# Zero flux divergence at a symmetric triple junction

A point in a wire gains or loses material when the atom current arriving differs from the current leaving. At a triple junction, where three grain boundaries meet, this imbalance is called the flux divergence. A model with four sites gives it in closed form, together with the stress that it builds up.

## The four-site model

Take a film of thickness $h$ with three straight grain boundaries perpendicular to the film plane. Site 0 is the junction. Sites 1, 2 and 3, numbered counterclockwise, are the far ends of the boundaries, each at a distance $L$. The premises are:

- Atoms move along the boundaries, with no transport through the grains or along the film surfaces. Boundary $i$ is a thin channel of width $\delta_i$, diffusivity $D_i$ and atom density $1/\Omega$, where $\Omega$ is the atomic volume.
- The temperature $T$ and the electric field, of magnitude $E$, are uniform. The drift force on an atom in boundary $i$ is $Z_i eE\,\mathbf n$. Here $e$ is the elementary charge, $\mathbf n$ is the in-plane unit vector along the electron flow, and $Z_i>0$ is the effective charge number.
- The drift velocity is linear in the force $f$ along the boundary and follows the Nernst–Einstein relation, $v=D_if/k_BT$.
- The outer sites are reservoirs at zero stress. The junction carries a hydrostatic stress $\sigma$, positive in tension, which lowers the chemical potential of an atom by $\Omega\sigma$. No void opens.

Let the unit vector $\mathbf u_i$ point outward along boundary $i$ at polar angle $\beta_i$, and let $\mathbf n$ have polar angle $\varphi$. The angle between the outgoing boundary and the drift force is $\theta_i=\beta_i-\varphi$.

The outward force on an atom is the projected drift force $Z_ieE\cos\theta_i$ plus the stress force $-\Omega\sigma/L$. Multiplying the resulting velocity by the density and by the cross section $h\delta_i$ gives the outward current in atoms per unit time:

$$
I_i=\frac{h\,\delta_iD_i}{\Omega k_BT}\left(Z_ieE\cos\theta_i-\frac{\Omega\sigma}{L}\right). \tag{1}
$$

Let $N$ be the number of atoms that the junction has gained since the field was switched on. Atom conservation gives

$$
\dot N=-\sum_i I_i=-\frac{h}{\Omega k_BT}\left(eEP-\frac{\Omega G\sigma}{L}\right), \tag{2}
$$

with

$$
P=\sum_i s_i\cos\theta_i,\qquad s_i=\delta_iD_iZ_i,\qquad G=\sum_i\delta_iD_i .
$$

We call $s_i$ the weight of boundary $i$. At zero stress the rate into the junction is proportional to $-P$, so positive $P$ means depletion.

## Solution in closed form

To close the model, treat site 0 as a linearly elastic cell with rigid walls, volume $Ah$ and bulk modulus $B$. Added atoms compress it:

$$
\sigma=-\frac{B\Omega N}{Ah}.
$$

Substituting into equation (2) gives one linear equation,

$$
\dot\sigma=\frac{B}{Ak_BT}\left(eEP-\frac{\Omega G\sigma}{L}\right).
$$

Starting from zero stress, its solution is

$$
\sigma(t)=\sigma_\infty\left(1-e^{-t/\tau}\right),\qquad
\sigma_\infty=\frac{eEL}{\Omega}\,\frac{P}{G},\qquad
\tau=\frac{ALk_BT}{B\Omega G}, \tag{3}
$$

and the net atom rate is

$$
\dot N(t)=-\frac{heE}{\Omega k_BT}\,P\,e^{-t/\tau}. \tag{4}
$$

A depleted junction goes into tension until the stress-driven return flow cancels the loss. The angles enter both results through the single quantity $P$.

## The symmetric junction

Give the three boundaries the same $\delta$, $D$ and $Z$, so that each has weight $s=\delta DZ$. Place them 120° apart, at $\beta_i=0,\ 2\pi/3,\ 4\pi/3$. The addition theorem for cosines gives

$$
\cos\left(\tfrac{2\pi}{3}-\varphi\right)+\cos\left(\tfrac{4\pi}{3}-\varphi\right)=2\cos\tfrac{2\pi}{3}\,\cos\varphi=-\cos\varphi . \tag{5}
$$

Boundaries 2 and 3 therefore cancel the contribution $\cos\varphi$ of boundary 1, and $P=0$ for every $\varphi$. By equations (3) and (4), the net rate and the stress stay zero at all times. This is the **zero-divergence theorem**: three identical boundaries at equal angles neither deplete nor fill their junction, whatever the direction of the current.

Atoms still pass through the junction. The currents are $I_i=I_0\cos\theta_i$, with

$$
I_0=\frac{heEs}{\Omega k_BT},
$$

and since $\sum_i\cos^2\theta_i=3/2$, there is no orientation at which all three vanish.

## Turning one boundary

Keep the boundaries identical, but turn boundary 1 to $\beta_1=\eta$, with $0<\eta<\pi/3$. The angles between neighbouring boundaries become $2\pi/3-\eta$, $2\pi/3$ and $2\pi/3+\eta$. Equation (5) still holds for the other two boundaries, so

$$
P=s\left[\cos(\eta-\varphi)-\cos\varphi\right]=2s\sin\frac{\eta}{2}\,\sin\left(\varphi-\frac{\eta}{2}\right). \tag{6}
$$

Depletion is fastest at $\varphi=\pi/2+\eta/2$. With $G=3\delta D$, the initial rate and final stress at this orientation are

$$
\dot N(0)=-2I_0\sin\frac{\eta}{2},\qquad
\sigma_\infty=\frac{2ZeEL}{3\Omega}\sin\frac{\eta}{2}.
$$

Reversing the current changes both signs. Equation (6) also vanishes at $\varphi=\eta/2$ and at $\varphi=\eta/2+\pi$, so a zero at one orientation does not establish that a junction is symmetric.

## Numbers for a model gold film

Consider a junction with angles of 100°, 120° and 140°, which corresponds to $\eta$ = 20°. The film is 200 nm thick, at 500 K, in a field of 1000 V/m.

The compiled room-temperature elastic constants of gold listed by Blaschke are $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa. For a cubic crystal $B=(C_{11}+2C_{12})/3$, which gives 172.8 GPa. We assume that this modulus applies to the cell at the working temperature.

The other parameters are also assumed: $\delta$ = 0.5 nm, $D$ = 1.0 × 10⁻¹⁵ m²/s, $Z$ = 10, $\Omega$ = 0.017 nm³, $L$ = 500 nm and $A=L^2$. The rates, stresses and times below are thus those of the model.

The current scale is $I_0$ = 1365 atoms per second, and the time constant is $\tau$ = 196 s. For the turned junction, $P/s$ reaches its maximum of 0.347 at $\varphi$ = 100°. The table lists the initial currents and net rate in atoms per second, with outward currents positive.

| Junction | $\varphi$ | $I_1$ | $I_2$ | $I_3$ | $\dot N(0)$ | $\sigma_\infty$ (MPa) |
|---|---|---|---|---|---|---|
| Symmetric | 100° | -237 | 1283 | -1046 | 0 | 0 |
| Turned | 100° | 237 | 1283 | -1046 | -474 | 5.46 |
| Turned, current reversed | 280° | -237 | -1283 | 1046 | 474 | −5.46 |

In the symmetric junction, boundaries 1 and 3 together supply what boundary 2 removes. Turning boundary 1 changes it from a supply into a drain. By equation (4), the junction then loses a total of $|\dot N(0)|\,\tau$ = 9.29 × 10⁴ atoms on its way to the steady state.

## Comparison with the general statement

Now allow any number of boundaries with arbitrary weights, and replace each link by a continuous channel with stress $\sigma_i(x)$, where $x$ runs outward from the junction. The stress force in equation (1) becomes $\Omega\,d\sigma_i/dx$. While the stress is uniform this force is zero, and summing the currents gives

$$
\dot N=-\frac{heE}{\Omega k_BT}\,\mathbf S\cdot\mathbf n,\qquad \mathbf S=\sum_i s_i\mathbf u_i . \tag{7}
$$

Since $\mathbf S\cdot\mathbf n=P$, the four-site model has the same initial rate as three continuous channels. It also has the same final stress. In a steady state the current is constant along each channel, so the stress gradient is constant and equals $-\sigma/L$, which restores equation (1). The time constant $\tau$ rests on the additional premise of a single storage cell.

Equation (7) vanishes for every $\mathbf n$ if and only if $\mathbf S=0$: the weighted boundary vectors must form a closed polygon. The symmetric junction is the case of an equilateral triangle. Turning one side through $\eta$ opens a gap of length $2s\sin(\eta/2)$, the amplitude in equation (6).

Unequal weights also open the triangle. For three boundaries at equal angles, $\mathbf u_i\cdot\mathbf u_j=-1/2$ for $i\ne j$, and

$$
|\mathbf S|^2=\tfrac12\left[(s_1-s_2)^2+(s_2-s_3)^2+(s_3-s_1)^2\right].
$$

Raising one weight by a fraction $\varepsilon$ gives $|\mathbf S|=\varepsilon s$. An excess of 34.7 % in one weight therefore produces the same peak initial rate as the turn of 20°.

The two kinds of asymmetry can cancel. Let $\alpha_i$ be the angle between the two boundaries other than $i$, with $0<\alpha_i<\pi$ and $\alpha_1+\alpha_2+\alpha_3=2\pi$. The components of the cross products normal to the film are

$$
\mathbf u_1\times\mathbf S=s_2\sin\alpha_3-s_3\sin\alpha_2,\qquad
\mathbf u_2\times\mathbf S=s_3\sin\alpha_1-s_1\sin\alpha_3 .
$$

Because $\mathbf u_1$ and $\mathbf u_2$ are not parallel, $\mathbf S=0$ is equivalent to both expressions vanishing:

$$
\frac{s_1}{\sin\alpha_1}=\frac{s_2}{\sin\alpha_2}=\frac{s_3}{\sin\alpha_3}. \tag{8}
$$

The example has $\alpha_1$ = 120°, $\alpha_2$ = 140° and $\alpha_3$ = 100°, so it is balanced by weights in the ratio 1 : 0.742 : 1.14. With $s_1=s$ and $\varphi$ = 100°, the currents are then 237, 952 and -1189 atoms per second, and they sum to zero.

When do unequal weights make up for a turned boundary? The plot shows the largest initial rate over all current directions, $I_0|\mathbf S|/s$, against $\eta$, with boundaries 2 and 3 held in place and $I_0$ = 1365 atoms per second. With equal weights it vanishes only at $\eta=0$, and with $s_1$ alone raised by 34.7 % it never vanishes, whereas the weights 1 : 0.742 : 1.14 move the zero to $\eta$ = 20° and leave the junction with equal angles unbalanced.

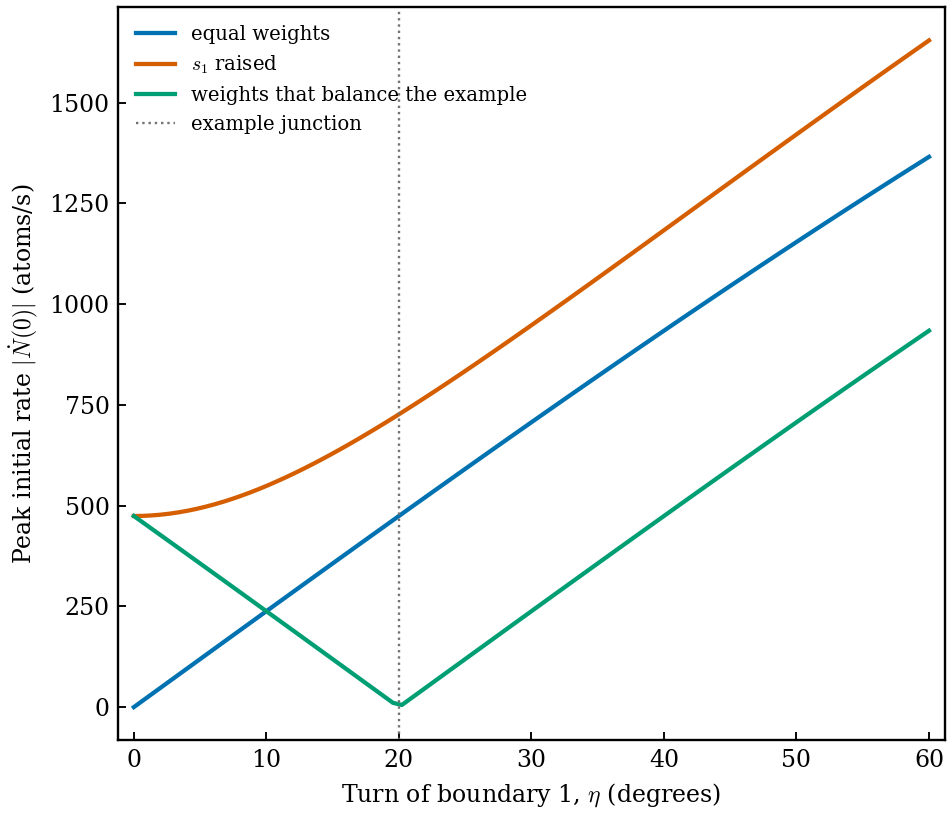

Under the stated premises, a flux divergence at a triple junction requires unequal weights or unequal angles. Such an inequality is not sufficient: a junction that satisfies equation (8) has zero divergence at every orientation.